Dear colleague,

The spin sum rule applied to your $L_{2,3}$ X-ray magnetic circular dichroism (XMCD) spectra returns the spin moment plus a magnetic dipole term $T_z$. Here is that term as a worked problem for a Ni-like and a Co-like model d shell.

## The problem

Angular momenta are in units of $\hbar$, and $z$ lies along the magnetisation and the beam. Assume electric-dipole $2p\to3d$ transitions with one radial matrix element, and two separate edges, each of definite core angular momentum. For a known number $n$ of d holes the sum rule yields

$$\mu_{\rm eff}=\mu_s+\mu_T,\qquad \mu_s=-2\langle S_z\rangle\mu_B,\qquad \mu_T=-7\langle T_z\rangle\mu_B .$$

Here $\mathbf S$ and $\mathbf T$ are the sums over the d electrons of the spin $\mathbf s$ and of $\mathbf t=\mathbf s-3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf s)$.

Take independent electrons with $l=2$, a common radial function and the Hamiltonian

$$H=\zeta\,\mathbf l\cdot\mathbf s+\Delta\,s_z ,$$

with positive spin–orbit constant $\zeta$ and exchange splitting $\Delta$. It conserves $m=m_l+m_s$. The lower five levels are full. The upper five, $m=-\frac32,\dots,\frac52$, hold holes with probabilities

$$p_m=\frac n5(1+\eta g_m),\qquad g_m=\tfrac12\left(m-\tfrac12\right)^2-1 .$$

The $g_m$ sum to zero, so $\eta$ makes the hole distribution axially anisotropic at fixed $n$. Consider $\eta=0$ and an assumed $\eta$ = 0.1, with these data:

| Model | $\zeta$ (eV), assumed | $\Delta$ (eV), assumed | $\mu_s$ ($\mu_B$ per atom) |
|---|---|---|---|
| Ni-like | 0.08 | 0.6 | 0.57, compiled for fcc Ni (Ekholm 2018) |
| Co-like | 0.07 | 1.5 | 1.5, assumed |

**(a)** Derive the reduced matrix element of a tensor product acting on two subsystems.

**(b)** Apply it to $\mathbf t$ in the d shell.

**(c)** Find $\mu_T$, $\mu_{\rm eff}$ and the relative error $r=\mu_T/\mu_s$ that you make by reading $\mu_{\rm eff}$ as the spin moment.

## (a) The 9j formula

I use Condon–Shortley phases, integer tensor ranks, $[j]=2j+1$, and the Wigner–Eckart theorem in the form

$$\langle jm|T^k_q|j'm'\rangle=\langle j'm',kq|jm\rangle\,\frac{\langle j\Vert T^k\Vert j'\rangle}{\sqrt{[j]}} .\tag{1}$$

Let the generic tensors $T^{k_1}$ and $U^{k_2}$ act on subsystems 1 and 2, and define

$$X^K_Q=\sum_{q_1q_2}\langle k_1q_1,k_2q_2|KQ\rangle\,T^{k_1}_{q_1}U^{k_2}_{q_2}.$$

Equation (1) and the orthogonality of the Clebsch–Gordan coefficients give a rule. Couple an operator to a ket, forming $\sum_{m'q}\langle j'm',kq|\lambda m\rangle T^k_q|j'm'\rangle$. The overlap of this vector with $|jm\rangle$ is $\delta_{\lambda j}\langle j\Vert T^k\Vert j'\rangle/\sqrt{[j]}$.

Now form

$$|\Psi\rangle=\sum_{M'Q}\langle J'M',KQ|JM\rangle\,X^K_Q\,|j_1'j_2'J'M'\rangle .$$

By the rule, its overlap with $|j_1j_2JM\rangle$ is the wanted reduced element divided by $\sqrt{[J]}$.

The vector $|\Psi\rangle$ couples four angular momenta in the order $(j_1'j_2')J',(k_1k_2)K$. Recouple them in the order $(j_1'k_1)\lambda_1,(j_2'k_2)\lambda_2$. By the definition of the 9j symbol the coefficients are

$$\sqrt{[J'][K][\lambda_1][\lambda_2]}\begin{Bmatrix}j_1'&k_1&\lambda_1\\ j_2'&k_2&\lambda_2\\ J'&K&J\end{Bmatrix}.$$

Each operator is now coupled to the ket of its own subsystem. The rule, used twice, selects $\lambda_1=j_1$ and $\lambda_2=j_2$. It supplies the two reduced elements divided by $\sqrt{[j_1][j_2]}$, which cancels the same factor in the coefficient. Equating the two overlaps and permuting the columns cyclically, which leaves a 9j symbol unchanged, gives

$$\boxed{\langle j_1j_2J\Vert X^K\Vert j_1'j_2'J'\rangle=\sqrt{[J][J'][K]}\begin{Bmatrix}j_1&j_1'&k_1\\ j_2&j_2'&k_2\\ J&J'&K\end{Bmatrix}\langle j_1\Vert T^{k_1}\Vert j_1'\rangle\langle j_2\Vert U^{k_2}\Vert j_2'\rangle}\tag{2}$$

To evaluate the symbol, use its expansion in 6j symbols,

$$\begin{Bmatrix}a&b&c\\ d&e&f\\ g&h&i\end{Bmatrix}=\sum_y(-1)^{2y}[y]\begin{Bmatrix}a&b&c\\ f&i&y\end{Bmatrix}\begin{Bmatrix}d&e&f\\ b&y&h\end{Bmatrix}\begin{Bmatrix}g&h&i\\ y&a&d\end{Bmatrix}.\tag{3}$$

A 9j symbol with a zero entry reduces to one 6j symbol. For $K=0$, with $T\cdot U=(-1)^k\sqrt{[k]}\,X^0_0$, equations (1) and (2) become

$$\langle JM|T\cdot U|JM\rangle=(-1)^{j_1'+j_2+J}\begin{Bmatrix}j_1&j_1'&k\\ j_2'&j_2&J\end{Bmatrix}\langle j_1\Vert T^k\Vert j_1'\rangle\langle j_2\Vert U^k\Vert j_2'\rangle .\tag{4}$$

For $k_1=0$ take the identity, with $\langle j_1\Vert1\Vert j_1\rangle=\sqrt{[j_1]}$ and $j_1'=j_1$:

$$\langle J\Vert U^k\Vert J'\rangle=(-1)^{j_1+j_2'+J+k}\sqrt{[J][J']}\begin{Bmatrix}j_2&J&j_1\\ J'&j_2'&k\end{Bmatrix}\langle j_2\Vert U^k\Vert j_2'\rangle .\tag{5}$$

For $k_2=0$, interchange the labels 1 and 2 and replace $U$ by $T$ in (5), with the phase now $(-1)^{j_1+j_2+J'+k}$.

## (b) The dipole operator

Let subsystem 1 be the orbit and subsystem 2 the spin. The coefficients $\delta_{ab}-3\hat r_a\hat r_b$ in $\mathbf t$ are symmetric and traceless, hence of rank 2. So $\mathbf t$ is proportional to $[C^2\times s]^1$, where $C^2_q=\sqrt{4\pi/5}\,Y_{2q}$. For $\hat{\mathbf r}$ along $z$ we have $t_z=-2s_z$ and $[C^2\times s]^1_0=-\sqrt{2/5}\,s_z$, so

$$\mathbf t=\sqrt{10}\,[C^2\times s]^1 .$$

The subsystem elements are $\langle2\Vert C^2\Vert2\rangle=\sqrt5\,\langle20,20|20\rangle=-\sqrt{10/7}$, $\langle2\Vert l\Vert2\rangle=\sqrt{30}$ and $\langle\frac12\Vert s\Vert\frac12\rangle=\sqrt{3/2}$. Equation (2) gives

$$\langle j\Vert t\Vert j'\rangle=-15\sqrt{\tfrac27[j][j']}\;N_{jj'},\qquad N_{jj'}=\begin{Bmatrix}2&2&2\\ \frac12&\frac12&1\\ j&j'&1\end{Bmatrix}.$$

The sum (3) has two terms, $y=j'\pm\frac12$. The spin elements follow from (5):

| $j,\ j'$ | $N_{jj'}$ | $\langle j\Vert t\Vert j'\rangle$ | $\langle j\Vert s\Vert j'\rangle$ |
|---|---|---|---|
| 5/2, 5/2 | -0.01721 | $\sqrt{24/35}$ | $\sqrt{21/10}$ |
| 5/2, 3/2 | -0.01972 | $\sqrt{3/5}$ | $-\sqrt{12/5}$ |
| 3/2, 3/2 | 0.04830 | $-\sqrt{12/5}$ | $-\sqrt{3/5}$ |

Put $w=\sqrt{25/4-m^2}$. The coefficients needed in (1) are $\langle jm,10|jm\rangle=m/\sqrt{j(j+1)}$ and $\langle\frac32m,10|\frac52m\rangle=w/\sqrt{10}$. With (4) for $\mathbf l\cdot\mathbf s$, the matrices for $|m|\le\frac32$ in the basis $j=\frac52,\frac32$ are

$$t_z=\begin{pmatrix}\frac{4m}{35}&\frac w{10}\\ \frac w{10}&-\frac{2m}5\end{pmatrix},\qquad s_z=\frac15\begin{pmatrix}m&-w\\ -w&-m\end{pmatrix},\qquad \mathbf l\cdot\mathbf s=\begin{pmatrix}1&0\\ 0&-\frac32\end{pmatrix}.$$

For $m=\pm\frac52$ keep the upper left entries.

## (c) The moments

With $x=\zeta/\Delta$ and the Pauli matrices $\sigma_1,\sigma_3$, each block is

$$H=-\frac\zeta4+\frac\Delta2(\alpha\sigma_3+\beta\sigma_1),\qquad \alpha=\frac{5x}2+\frac{2m}5,\qquad\beta=-\frac{2w}5 .$$

Its energies are $-\zeta/4\pm\Delta\rho_m/2$, where

$$\rho_m=\sqrt{\alpha^2+\beta^2}=\sqrt{1+2mx+\tfrac{25}4x^2}.$$

The states $m=\pm\frac52$, at $\zeta\pm\Delta/2$, also lie a distance $\Delta\rho_m/2$ from $-\zeta/4$. Since $\rho_m$ grows with $m$, the five highest levels are the upper ones with $m=-\frac32,\dots,\frac52$, as the problem states.

In an upper state $\langle\sigma_3\rangle=\alpha/\rho_m$ and $\langle\sigma_1\rangle=\beta/\rho_m$. Inserting these in $s_z=(m\sigma_3-w\sigma_1)/5$ and $t_z=-\frac m7+\frac{9m}{35}\sigma_3+\frac w{10}\sigma_1$ gives the expectation values

$$s_m=\frac{1+mx}{2\rho_m},\qquad t_m=-\frac m7+\frac{4m^2-7+18mx}{28\rho_m}.\tag{6}$$

At $m=\frac52$ these return $\frac12$ and $\frac27$, so they cover that level too.

The Ni-like model has $x$ = (0.08 eV)/(0.6 eV) = 0.1333, and the Co-like model has $x$ = (0.07 eV)/(1.5 eV) = 0.0467. Equation (6) gives:

| $m$ | $g_m$ | $s_m$, Ni-like | $t_m$, Ni-like | $s_m$, Co-like | $t_m$, Co-like |
|---|---|---|---|---|---|
| −3/2 | 1 | 0.4743 | 0.1465 | 0.4975 | 0.2426 |
| −1/2 | −1/2 | 0.4719 | -0.1886 | 0.4966 | -0.1617 |
| 1/2 | −1 | 0.4781 | -0.2251 | 0.4969 | -0.2650 |
| 3/2 | −1/2 | 0.4881 | -0.0516 | 0.4981 | -0.1059 |
| 5/2 | 1 | 0.5000 | 0.2857 | 0.5000 | 0.2857 |

Both operators are traceless over the shell, so $\langle S_z\rangle=-\sum p_ms_m$ and $\langle T_z\rangle=-\sum p_mt_m$. Define $A=\sum(1+\eta g_m)s_m$ and $B=\sum(1+\eta g_m)t_m$. Then

$$\mu_s=\mu_B\,A\,\frac{2n}{5},\qquad \mu_T=\mu_B\,B\,\frac{7n}{5},\qquad r=\frac{7B}{2A}.\tag{7}$$

The given $\mu_s$ fixes the model's $n$, which cancels from $r$. For the Ni-like shell at $\eta=0$, $A$ = 2.4125 and $B$ = -0.0331, so $\mu_T$ = -0.0480 × 0.57 $\mu_B$ = -0.027 $\mu_B$. The four cases, per atom, are:

| Model | $\eta$ | $n$ | $r$ (%) | $\mu_T$ ($\mu_B$) | $\mu_{\rm eff}$ ($\mu_B$) |
|---|---|---|---|---|---|
| Ni-like | 0 | 0.591 | -4.80 | -0.027 | 0.543 |
| Ni-like | 0.1 | 0.590 | 6.48 | 0.037 | 0.607 |
| Co-like | 0 | 1.507 | -0.61 | -0.009 | 1.491 |
| Co-like | 0.1 | 1.506 | 12.43 | 0.186 | 1.686 |

These numbers belong to the models, with their assumed splittings and hole distributions.

To separate the two sources of $T_z$, expand (6) and sum. Through second order in $x$ and $\eta$ together, $A=\frac52-5x^2$ and $B=\eta-\frac32\eta x-2x^2$, so

$$r=\frac75\eta-\frac{21}{10}\eta x-\frac{14}5x^2+\dots$$

Anisotropy of the holes thus enters at first order. With equal hole probabilities, spin–orbit coupling enters at second order and with a negative sign. Because $B$ is linear in $\eta$, the two contributions cancel at $\eta=-\sum t_m/\sum g_mt_m$, which is 0.0425 for the Ni-like shell and 0.0047 for the Co-like shell. In both models, reading $\mu_{\rm eff}$ as $\mu_s$ makes you underestimate the spin moment at $\eta=0$ and overestimate it at $\eta$ = 0.1.

Every curve of $r$ against $x=\zeta/\Delta$ in the figure falls as spin–orbit coupling grows: quadratically from zero for $\eta=0$, and from $\frac75\eta$ = 14% for $\eta$ = 0.1. The exact curves, from (6) and (7), cross the vertical lines at the four values of $r$ in the table. The second-order expansion stays close to them, lying only slightly too low at the Ni-like $x$ = 0.1333.

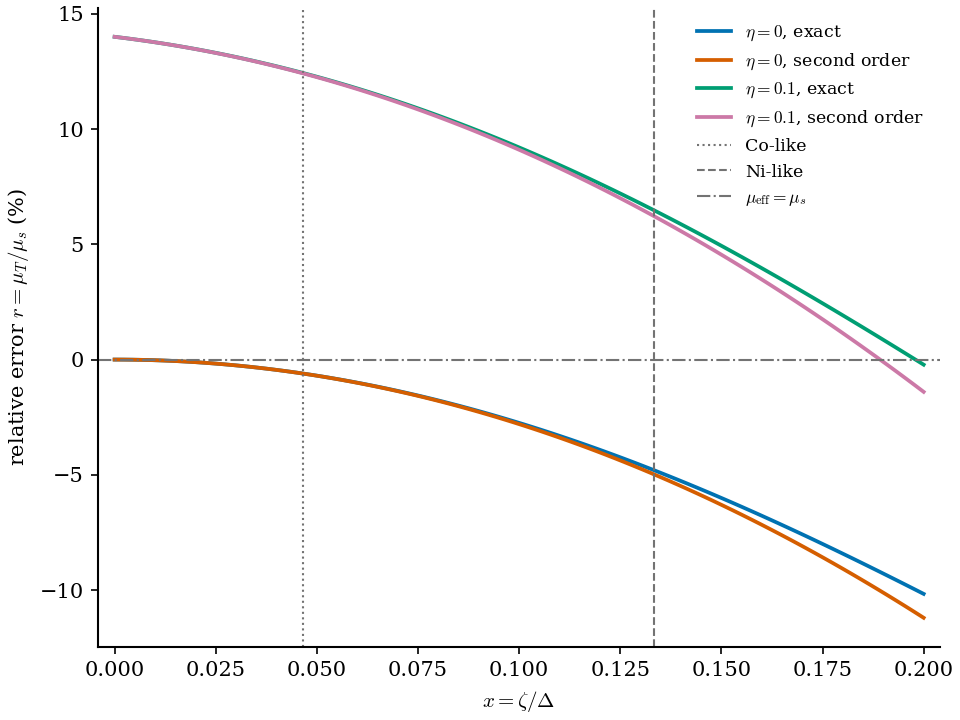

